## Threshold lowering by a work-function difference at fixed mean

### Problem

A long-channel double-gate transistor has an undoped body of thickness $t$ = 7 nm between two equal gate oxides of thickness $t_\mathrm{ox}$ = 1 nm. The two metal gates are tied to one terminal at voltage $V_G$. Their work functions are

$$\Phi_1=\Phi_m-\tfrac12 qD,\qquad \Phi_2=\Phi_m+\tfrac12 qD,$$

with $qD$ = 0.2 eV. The mean $\Phi_m$ equals the intrinsic work function $W_i$ of the body, which is the distance from its intrinsic level up to the local vacuum level. Source and drain are grounded, and the temperature is $T$ = 300 K.

The body and the oxides are model materials. Their assumed relative permittivities are $\varepsilon$ = 12 for the body and $\varepsilon_\mathrm{ox}$ = 4 for the oxides. The assumed intrinsic density of the body is $n_i$ = 10¹⁰ cm$^{-3}$. Threshold is the gate voltage at which the electron density per unit gate area, integrated through the body, reaches $N_T$ = 10¹⁰ cm$^{-2}$.

The reference device has the same dimensions and materials, but both of its gates have the work function $\Phi_m$.

1. Find the potential drop across the body in weak inversion.
2. Find the ratio of the electron densities per area in the two devices at equal $V_G$.
3. Find both threshold voltages and the lowering caused by $D$.
4. Find the mean position of the electrons, and the rate at which the threshold follows the work function of each gate.
5. Bound the error in the lowering that comes from leaving the electron charge out of the Poisson equation.

### Premises and conventions

The coordinate $x$ runs from $-t/2$ at the face next to gate 1 to $+t/2$ at the face next to gate 2. The channel is long, so the potential depends on $x$ alone. The oxides and interfaces carry no fixed charge and no dipoles. Electrons follow Boltzmann statistics with a classical density of states, and holes are left out of the model.

The potential $\psi$ is zero where the intrinsic level meets the Fermi level of the grounded source. With the thermal voltage $\phi_t=k_BT/q$ and $q>0$, the electron density is

$$n(x)=n_i\,e^{\psi(x)/\phi_t}.\tag{1}$$

Measured from the source Fermi level, the local vacuum level in the body is $W_i-q\psi$. This relation extends $\psi$ through the oxides. At the surface of gate $j$ the vacuum level is $\Phi_j-qV_G$, so the potential there is

$$\psi_j=V_G-\frac{\Phi_j-W_i}{q}.$$

With $V_m=(\Phi_m-W_i)/q$, the two boundary values are

$$\psi_1=V_G-V_m+\frac D2,\qquad \psi_2=V_G-V_m-\frac D2.\tag{2}$$

Gate 1, with the lower work function, therefore has the higher potential. In the present device $V_m=0$. The symbol is kept because the fourth part varies the work functions one at a time.

### Solution

**1. Potential in the body.** In parts 1 to 4 the electron charge is left out of the Poisson equation. The field is then uniform in each layer, and continuity of the electric displacement gives $\varepsilon_\mathrm{ox}E_\mathrm{ox}=\varepsilon E$. The drops across the two oxides and the body add up to $D$:

$$D=Et+2E_\mathrm{ox}t_\mathrm{ox}=E\left(t+\frac{2\varepsilon t_\mathrm{ox}}{\varepsilon_\mathrm{ox}}\right)\equiv EL.$$

The length $L$ is the thickness of the whole stack expressed as body material. The drop across the body is

$$u=Et=D\,\frac tL.\tag{3}$$

The equal oxides take equal drops, so the potential at the midplane is the mean of the two values in (2). Hence

$$\psi(x)=V_G-V_m-u\,\frac xt.\tag{4}$$

The numbers are

- $L$ = 7 nm + 2 × 12 × 1 nm / 4 = 13 nm,
- $u$ = 0.2 V × 7 nm / (13 nm) = 108 mV.

**2. Charge at equal gate voltage.** Let $d=u/\phi_t$ and $y=x/t$. Integration of (1) with the potential (4) gives the electron density per area:

$$N=n_i t\,e^{(V_G-V_m)/\phi_t}\int_{-1/2}^{1/2}e^{-d\,y}\,dy
=n_i t\,e^{(V_G-V_m)/\phi_t}\,S(d),$$

$$S(d)=\frac{\sinh(d/2)}{d/2},\qquad d=\frac{qD}{k_BT}\,\frac{t}{t+2\varepsilon t_\mathrm{ox}/\varepsilon_\mathrm{ox}}.\tag{5}$$

The reference device has $d=0$ and $S=1$, so $S(d)$ is the required ratio. Pairing the points $y$ and $-y$ turns the integral into the average of $\cosh(dy)$ over the body. This average exceeds 1 for every nonzero $d$ of either sign. The side with raised potential gains more electrons than the other side loses.

The thermal voltage is $\phi_t$ = 25.9 mV. It follows that

- $d$ = 108 mV / (25.9 mV) = 4.17,
- $S(d)$ = 1.90.

At the same gate voltage the device with unequal gates holds 1.90 times the electrons of the reference device. By (1) and (4), the electron density at the face next to gate 1 is $e^{d}$ = 64.4 times that at the opposite face.

**3. Threshold voltages.** Setting $N=N_T$ and solving for the gate voltage gives

$$V_T=V_m+\phi_t\ln\frac{N_T}{n_i t}-\phi_t\ln S(d).\tag{6}$$

The first two terms are the threshold $V_{T0}$ of the reference device. The lowering at fixed mean work function is therefore

$$\boxed{\;\Delta\equiv V_{T0}-V_T=\frac{k_BT}{q}\,\ln\frac{\sinh(d/2)}{d/2}\;}\tag{7}$$

The intrinsic density and the threshold criterion cancel from $\Delta$. With $V_m=0$ the values are

| Quantity | Value |
|---|---|
| $N_T/(n_i t)$ | 1.43 × 10⁶ |
| $V_{T0}$, both gates at $\Phi_m$ | 366.4 mV |
| $V_T$, gates differing by $qD$ | 349.8 mV |
| $\Delta$ | 16.6 mV |

Two limits show how (7) depends on $D$. For small $d$, $\ln S\to d^2/24$, so

$$\Delta\to\frac{u^2}{24\,\phi_t},$$

which is quadratic in the work-function difference. For any positive $d$, writing the hyperbolic sine as exponentials gives

$$\Delta=\frac u2-\phi_t\ln d+\phi_t\ln\left(1-e^{-d}\right).$$

The term $u/2$ is the rise of potential at the face next to gate 1. For large $d$ the last term vanishes, and $-\phi_t\ln d$ accounts for the electrons being confined to a layer of effective width $t/d$ at that face. In the present device $u/2$ = 53.8 mV, and the other two terms together reduce this to the tabulated $\Delta$.

The lowering follows the quadratic limit at small $D$, then falls below it and merges with the large-$d$ form $u/2-\phi_t\ln d$. The three expressions are plotted against $D$ for $t$ = 7 nm, $t_\mathrm{ox}$ = 1 nm, $\varepsilon$ = 12, $\varepsilon_\mathrm{ox}$ = 4 and $T$ = 300 K. The present device lies in the crossover, where the quadratic limit gives 18.7 mV and the large-$d$ form 17.0 mV, against the full 16.6 mV.

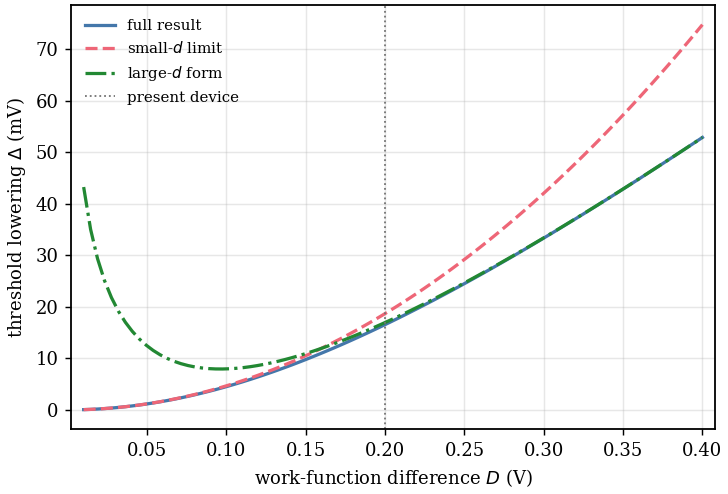

**4. Mean position and sensitivity to each gate.** The mean of $y$, weighted with the electron density, is

$$\langle y\rangle=\frac{\int_{-1/2}^{1/2}y\,e^{-dy}\,dy}{\int_{-1/2}^{1/2}e^{-dy}\,dy}=-\frac{d\ln S(d)}{d(d)}=-g,\qquad g=\frac12\coth\frac d2-\frac1d.$$

The electrons are thus displaced from the midplane towards gate 1 by

$$X=t\,g.\tag{8}$$

For the present device $X$ = 7 nm × 0.276 = 1.93 nm.

The same function $g$ gives the sensitivities. In (6), $V_m=(\Phi_1+\Phi_2)/(2q)-W_i/q$ and $D=(\Phi_2-\Phi_1)/q$. A change of $\Phi_1$ alone alters both. Since $d=Dt/(L\phi_t)$, differentiation gives

$$q\frac{\partial V_T}{\partial\Phi_1}=\frac12+\frac XL,\qquad
q\frac{\partial V_T}{\partial\Phi_2}=\frac12-\frac XL.\tag{9}$$

The two rates add up to 1, because an equal change of both work functions shifts $V_m$ and leaves $D$ unchanged. The numbers are

- gate 1: 0.648 mV per meV,
- gate 2: 0.352 mV per meV.

The threshold follows gate 1 more closely because the electrons lie nearer to it. If the work functions move by equal and opposite amounts, the mean stays fixed and $V_T$ falls at the rate $X/L$ = 0.148 mV per mV of added $D$.

**5. Bound on the omitted charge.** Consider a sheet of $\nu$ electrons per area inside the body, with the gate potentials held fixed. Let $a$ and $b$ be the sums of thickness over absolute permittivity from the sheet to the two gates. The sheet lowers the potential at its own position by $\delta$, and this lowering falls to zero at each gate. Gauss's law gives $\delta/a+\delta/b=q\nu$, so

$$\delta=q\nu\,\frac{ab}{a+b}=q\nu\left[\frac{a+b}{4}-\frac{(a-b)^2}{4(a+b)}\right]\le q\nu\,\frac{a+b}{4}.$$

Here $a+b=L/(\varepsilon\varepsilon_0)$ for every position of the sheet. Superposing the sheets that make up $N_T$ shows that the electrons at threshold lower the potential anywhere in the body by an amount between zero and

$$\delta_\mathrm{max}=\frac{qN_TL}{4\varepsilon\varepsilon_0}.\tag{10}$$

A rise of $V_G$ by $\delta_\mathrm{max}$ is enough to make up for this lowering everywhere. The self-consistent threshold of each device therefore lies between the value from (6) and that value plus $\delta_\mathrm{max}$. The difference of the two thresholds then departs from (7) by at most $\delta_\mathrm{max}$ in either direction.

For the stated criterion $\delta_\mathrm{max}$ = 0.490 mV, which is less than a tenth of $\Delta$.

### Answer

The body drop is 108 mV, and the electron density per area at equal gate voltage rises by the factor 1.90. The threshold falls from 366.4 mV to 349.8 mV, a lowering of 16.6 mV. Within the stated model, electron charge changes this lowering by at most 0.490 mV. The electrons sit on average 1.93 nm from the midplane, on the side of the gate with the lower work function.